# Wall shear under an impacting drop: an inverse problem

## 1. Data

A water drop of radius $R$ = 10 µm strikes a dry, flat oxide at normal incidence with speed $V$ = 50 m/s. The relative standard errors of $R$ and $V$ are $\epsilon_R$ = 3 % and $\epsilon_V$ = 2 %.

As the drop spreads, a sheet of liquid runs out along the wall from a circle of radius $a$, the *root* of the sheet. The table lists $a$ and the wall shear stress $\tau_a$ at the root for $N=5$ clock readings $\theta$. The clock was not started at contact. All readings were made for this exercise and are rounded as data are.

| $i$ | $\theta_i$ (ns) | $a_i$ (µm) | $\tau_{a,i}$ (MPa) |
|---|---|---|---|
| 1 | 15 | 4.1 | 3.8 |
| 2 | 25 | 5.6 | 1.9 |
| 3 | 35 | 6.8 | 1.4 |
| 4 | 45 | 7.9 | 0.95 |
| 5 | 55 | 8.7 | 0.78 |

Each radius has standard error $\sigma_a$ = 0.05 µm, and each stress has relative standard error $\epsilon_0$ = 5 %. These errors include rounding, have zero mean and are independent. Clock intervals are taken as free of error.

One further reading: the oxide carried identical particles, and those at $r\ge r_p$ = 6.5 µm (standard error $\sigma_a$) are still in place after the impact.

**Wanted, with errors:** the moment of contact, the spreading coefficient, the kinematic viscosity, the scale of the wall shear, and a bound on the stress that detaches a particle.

## 2. Forward model

Use cylindrical coordinates $(r,z)$ with the wall at $z=0$. The radial and axial velocities are $u$ and $v$. Contact occurs at clock reading $\theta_0$, and $t=\theta-\theta_0$ is the age of the impact.

**Premises.**

1. The water is represented by an incompressible Newtonian model liquid of assumed density $\rho$ = 1000 kg/m³ and unknown, constant kinematic viscosity $\nu$. Gravity, surface tension and the gas are left out. The wall is rigid, with no slip.
2. An undisturbed sphere would cut the plane $z=0$ at $r^2=2RVt-V^2t^2$, which tends to $2RVt$ for $Vt\ll R$. The root follows the same early law with an unknown spreading coefficient $k$:
$$a^2=mt,\qquad m=kRV. \tag{1}$$
3. In the frame of the root, the flow that feeds the sheet is steady and inviscid. The speed of the incoming liquid over the wall is neglected against $\dot a$.
4. Outside the wall layer, each element of the sheet keeps its radial speed.
5. The wall layer at the root is that of the sheet's outer flow continued over the half-space $z>0$. The upper surface and the rim of the sheet do not act on it.

The premises are adopted over the time span of the data. Every inferred value is the model's.

**Outer flow.** By premise 3, liquid reaches the root at relative speed $\dot a$ and is turned round along a free surface at constant pressure. By Bernoulli's theorem it leaves at the same relative speed, so its speed over the wall is $2\dot a=a/t$. By premise 4, an element launched at age $t_e$ is later found at

$$r=a(t_e)+\frac{a(t_e)}{t_e}(t-t_e)=\frac{a(t_e)}{t_e}\,t .$$

Its speed is therefore $r/t$, whatever $t_e$. The outer flow $u=r/t$ obeys $\partial_tu+u\,\partial_ru=0$, so it has no radial pressure gradient.

**Wall layer.** Put

$$u=\frac rt f'(\eta),\qquad v=-2\sqrt{\frac\nu t}\,f(\eta),\qquad \eta=\frac z{\sqrt{\nu t}} .$$

This satisfies continuity, $r^{-1}\partial_r(ru)+\partial_zv=0$. The axial momentum equation contains no $r$ and is met by a pressure $p(z,t)$. Since $u$ is linear in $r$, the radial viscous terms cancel, and the radial Navier–Stokes equation reads

$$\partial_tu+u\,\partial_ru+v\,\partial_zu=\nu\,\partial_z^2u .$$

Each term carries the factor $r/t^2$. Dividing it out,

$$f'''+\left(2f+\tfrac12\eta\right)f''+f'-f'^2=0,\qquad f(0)=f'(0)=0,\quad f'(\infty)=1. \tag{2}$$

Equation (2) has no parameter, so $s=f''(0)$ is a pure number. The wall shear is $\tau=\rho\nu\,\partial_zu|_{z=0}=s\rho\sqrt\nu\,r\,t^{-3/2}$. At the root, by (1),

$$\boxed{\tau_a=\frac At,\qquad A=s\rho\sqrt{\nu m}=s\sqrt k\,\rho\sqrt{\nu RV}} \tag{3}$$

One factor $t^{-1/2}$ comes from the falling speed $a/t$, the other from the growing thickness $\sqrt{\nu t}$.

**The number $s$.** Integrate (2) over $\eta$, the second term by parts, with $1-f'$ decaying faster than $1/\eta$:

$$s=\tfrac12\int_0^\infty(1-f')\,d\eta+3\int_0^\infty f'(1-f')\,d\eta . \tag{4}$$

As a sixth premise take the profile $f'=\operatorname{erf}(\eta/d)$ and fix $d$ by (4). This closure meets (2) in the integral, not point by point. The two integrals are $d/\sqrt\pi$ and $(\sqrt2-1)d/\sqrt\pi$, and $s=2/(\sqrt\pi\,d)$. Hence

$$d=\frac2{\sqrt{6\sqrt2-5}},\qquad s=\sqrt{\frac{6\sqrt2-5}{\pi}},$$

that is, $d$ = 1.07 and $s$ = 1.05.

## 3. What the data determine

By (1) and (3), the table depends on the parameters through three combinations: $\theta_0$, $m$ and $A$.

- The radii give $\theta_0$ and the product $kRV$. Extracting $k$ requires the given $R$ and $V$.
- The stresses give $A$, and so the product $\nu m$. Extracting $\nu$ requires $m$ from the radii.

The inversion formulas are

$$k=\frac m{RV},\qquad \nu=\frac{A^2}{s^2\rho^2m}. \tag{5}$$

The viscosity follows without $R$, $V$ or $k$ being known separately. We proceed in two stages: $m$ and $\theta_0$ from the radii, then $A$ from the stresses.

## 4. Inversion

**Stage 1.** Put $y_i=a_i^2$, so that (1) is the straight line $y=m(\theta-\theta_0)$. To first order $y_i$ has standard error $2a_i\sigma_a$, which gives the weights $w_i=1/(4\sigma_a^2y_i)$. Define

$$W=\sum w_i,\quad \bar\theta=\frac{\sum w_i\theta_i}W,\quad \bar y=\frac{\sum w_iy_i}W,\quad S=\sum w_i(\theta_i-\bar\theta)^2 .$$

Minimising $\chi^2=\sum w_i[y_i-m(\theta_i-\theta_0)]^2$ gives

$$m=\frac1S\sum w_i(\theta_i-\bar\theta)\,y_i,\qquad \theta_0=\bar\theta-\bar t,\qquad \bar t=\frac{\bar y}m . \tag{6}$$

The data yield $\bar\theta$ = 27.38 ns, $\bar y$ = 35.15 µm², $m$ = 1.488 µm²/ns and $\theta_0$ = 3.76 ns. The minimum is $\chi^2$ = 2.5, for $N-2=3$ degrees of freedom.

**Stage 2.** With the ages $t_i=\theta_i-\theta_0$, each product $\tau_{a,i}t_i$ estimates $A$.

| $i$ | $t_i$ (ns) | $Vt_i/R$ | $\tau_{a,i}t_i$ (MPa ns) |
|---|---|---|---|
| 1 | 11.2 | 0.056 | 42.7 |
| 2 | 21.2 | 0.11 | 40.4 |
| 3 | 31.2 | 0.16 | 43.7 |
| 4 | 41.2 | 0.21 | 39.2 |
| 5 | 51.2 | 0.26 | 40.0 |

The stresses have equal relative errors, so least squares on their logarithms gives the geometric mean:

$$\ln A=\frac1N\sum\ln(\tau_{a,i}t_i). \tag{7}$$

The result is $A$ = 41.2 MPa ns. Then (5) gives $k$ = 2.98 and $\nu$ = 1.03 mm²/s.

## 5. How the errors carry through

Work to first order, and write $\delta$ for estimate minus true value. Hold the weights fixed: a change of weight multiplies a residual, so it moves the fitted line at second order.

**Three independent errors.** Both $m$ and $\bar y$ are linear in the $y_i$. Their variances are $1/S$ and $1/W$, and their covariance is $\sum w_i(\theta_i-\bar\theta)/(WS)=0$. The stress errors are independent of both. So the relative errors

$$e_m=\frac{\delta m}m,\qquad e_y=\frac{\delta\bar y}{\bar y},\qquad e_\tau=\frac1N\sum\frac{\delta\tau_{a,i}}{\tau_{a,i}}$$

are uncorrelated, with standard deviations

$$\epsilon_m=\frac1{m\sqrt S},\qquad \epsilon_y=\frac1{\bar y\sqrt W},\qquad \epsilon_\tau=\frac{\epsilon_0}{\sqrt N}.$$

Their values are 1.3 %, 0.75 % and 2.2 %, in that order.

**Contact time.** From (6),

$$\delta\theta_0=\bar t\,(e_m-e_y),\qquad \sigma_0=\bar t\sqrt{\epsilon_m^2+\epsilon_y^2}, \tag{8}$$

where $\sigma_0$ is the standard error of $\theta_0$. A line that is too steep puts the contact too late.

**Amplitude.** The error $\delta\theta_0$ shortens all ages by the same amount. From (7) and (8),

$$\frac{\delta A}A=e_\tau-q\,(e_m-e_y),\qquad q=\frac{\bar t}N\sum\frac1{t_i}.$$

The product $w_iy_i$ is the same for all $i$, so $\bar y=N/\sum y_i^{-1}$, the harmonic mean of the $y_i$. For points on the line, $y_i=mt_i$, and $\bar t$ is then the harmonic mean of the ages. Thus $q=1$ to the order needed; the data give 1.0005.

**Viscosity.** From (5), at fixed $s$ and $\rho$,

$$\frac{\delta\nu}\nu=2\frac{\delta A}A-e_m=2e_\tau-3e_m+2e_y . \tag{9}$$

The slope error enters three times: once through $m$ and twice through the contact time.

Each row below gives the coefficients of the three errors in the relative error of one quantity. The last column adds the contributions in quadrature.

| Quantity | $e_\tau$ | $e_m$ | $e_y$ | Relative standard error (%) |
|---|---|---|---|---|
| $m$ | 0 | 1 | 0 | 1.3 |
| $A$ | 1 | −1 | 1 | 2.7 |
| $\nu$ | 2 | −3 | 2 | 6.2 |
| $mA$ | 1 | 0 | 1 | 2.4 |

Two consequences follow.

- The relative errors of $A$ and $m$ have covariance $-\epsilon_m^2$. Treating them as independent drops $4\epsilon_m^2$ from the relative variance of $\nu$ and gives 5.6 %, which is too small.
- The stress readings supply 52 % of the variance of $\nu$. With error-free stresses, this procedure would still leave 4.3 % from the radii.

**Spreading coefficient.** By (5), its relative variance is $\epsilon_m^2+\epsilon_R^2+\epsilon_V^2$. Collecting the results:

- $\theta_0$ = (3.8 ± 0.4) ns,
- $k$ = 2.98 ± 0.11,
- $\nu$ = (1.03 ± 0.06) mm²/s.

The coefficient $k$ exceeds the value 2 of the undisturbed sphere by 8.5 standard errors. The root runs ahead of the geometric intersection.

**Common errors.** These do not shrink with $N$ and are not included above.

- A relative error $c$ shared by all stresses gives $e_\tau=c$ and changes $\nu$ by the fraction $2c$.
- A relative error $c$ shared by all radii gives $e_m=e_y=2c$. It leaves $\theta_0$ and $A$ unchanged and changes $\nu$ by the fraction $-2c$.
- A relative error $c$ in the assumed $\rho$, or in the closure value of $s$, changes $\nu$ by the fraction $-2c$. It leaves $\theta_0$, $m$, $A$ and $k$ unchanged, so the residuals cannot reveal it.

## 6. Test of the exponent

Free the exponent, $\tau_a\propto t^{-n}$. Let $\ell_i$ be $\ln t_i$ minus its mean over the readings, and let $L=\sum\ell_i^2$. Least squares gives

$$n=-\frac1L\sum\ell_i\ln\tau_{a,i}.$$

The stress errors contribute the variance $\epsilon_0^2/L$. If the contact time is off by $\delta\theta_0$, the true ages are $t_i+\delta\theta_0$, and (3) makes $\ln\tau_{a,i}$ equal to $\ln A-\ln t_i-\delta\theta_0/t_i$. Therefore

$$\delta n=B\,\delta\theta_0,\qquad B=\frac1L\sum\frac{\ell_i}{t_i},\qquad \sigma_n^2=\frac{\epsilon_0^2}L+B^2\sigma_0^2 .$$

The data give $n$ = 1.041 ± 0.045. This lies 0.91 standard errors from $n=1$, consistent with (3). A constant outer speed over a layer of thickness $\sqrt{\nu t}$ would give $n=1/2$. That value is 12 standard errors away and is rejected.

The wall shear at the root is plotted against the age on logarithmic axes, with the contact time held at $\theta_0$ = 3.76 ns. The five readings scatter about the line (3), which has slope $-1$ and amplitude $A$ = 41.2 MPa ns. The best line with $n=1/2$ is too flat: it passes well below the first reading and well above the last two.

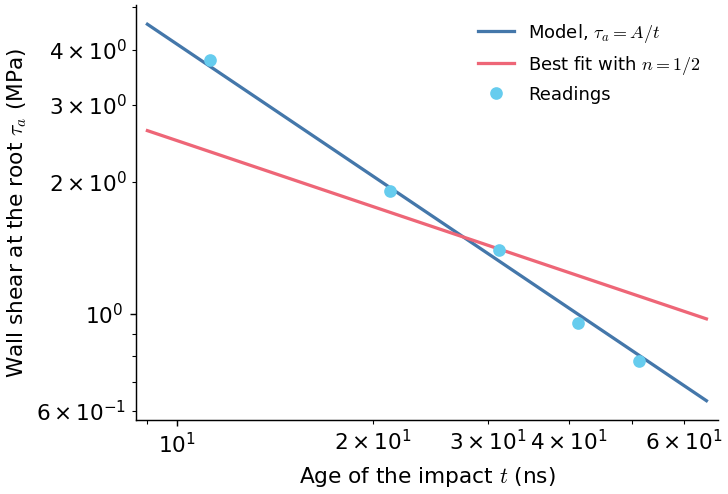

## 7. The shear scale

Introduce the impact time $T=R/V$ and the Reynolds number $\mathrm{Re}=VR/\nu$. Equation (3) becomes

$$\tau_a=\tau_*\frac Tt,\qquad \tau_*=\frac{AV}R=s\sqrt k\;\rho V^2\,\mathrm{Re}^{-1/2}. \tag{10}$$

Thus $\tau_*$ is the early law continued to $t=T$ = 200 ns. That age lies beyond the data, so $\tau_*$ serves as the amplitude of the law and is not a prediction for that moment.

Here Re = 487 ± 35, with relative variance equal to that of $\nu$ plus $\epsilon_R^2+\epsilon_V^2$. The stress $\rho V^2\mathrm{Re}^{-1/2}$ is 113 kPa, and the numerical factor $s\sqrt k$ is 1.82.

The errors of $k$ and Re are correlated, so take the error of $\tau_*$ from the form $AV/R$. Its relative variance is $\epsilon_\tau^2+\epsilon_m^2+\epsilon_y^2+\epsilon_R^2+\epsilon_V^2$, which gives $\tau_*$ = (206 ± 9) kPa. This form contains neither $s$ nor $\rho$.

## 8. Bound on the detachment stress

Take as a last premise that a particle does not disturb the flow and detaches as soon as the local wall shear reaches a threshold $\tau_c$.

The root passes radius $r$ at age $r^2/m$. By (3) and (10), the stress there at that moment is

$$\tau_a=\frac{mA}{r^2}=k\,\tau_*\left(\frac Rr\right)^2 .$$

The sheet covers the point earlier, from an arrival time of the rim that the model does not fix. The peak stress at $r$ is therefore at least $mA/r^2$. The particles at $r_p$, which lies within the range of the tabulated radii, stayed in place. Hence

$$\tau_c>\frac{mA}{r_p^2}.$$

The slope error cancels in $mA$, so the bound has relative variance $\epsilon_\tau^2+\epsilon_y^2+4\sigma_a^2/r_p^2$. The model's lower bound on the detachment stress is (1.45 ± 0.04) MPa, independent of the values of $R$, $V$, $\rho$ and $s$.